# Two limits of a split-off level

An orbital at the band centre is bonded to the end of a semi-infinite tight-binding chain with hopping $t$. Without overlap or electron repulsion, a coupling $V>\sqrt2\,t$ pushes a bound level above the band, at exactly $E=V^2/\sqrt{V^2-t^2}$. Each limit of this result has a simpler form. Take the thermal energy at 358 K, 0.031 eV, as the tolerated error.

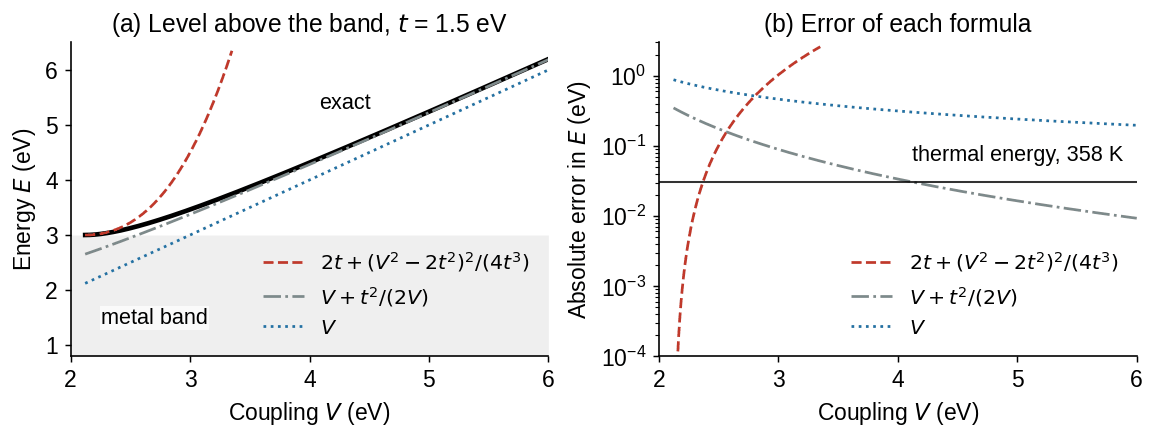

## Ranges of validity

In panel (b), a formula is good enough where its curve runs below the horizontal line. For $t=1.5$ eV, the red edge law qualifies from threshold, 2.12 eV, to about 2.4 eV; the grey strong-coupling form qualifies from about 4.1 eV upward. Between these ranges, use the exact expression. Switching formulas where red and grey cross still leaves an error about five times the tolerance.

## Energy or binding?

The same absolute error means different things at the two limits. At $V=2.37$ eV, the edge law places the level 0.092 eV above the band, while the exact distance is 0.061 eV: an acceptable level energy, but a binding energy half as large again. Where grey meets the line, the level stands about 1.4 eV clear of the band, and the same error is only some 2% of that distance.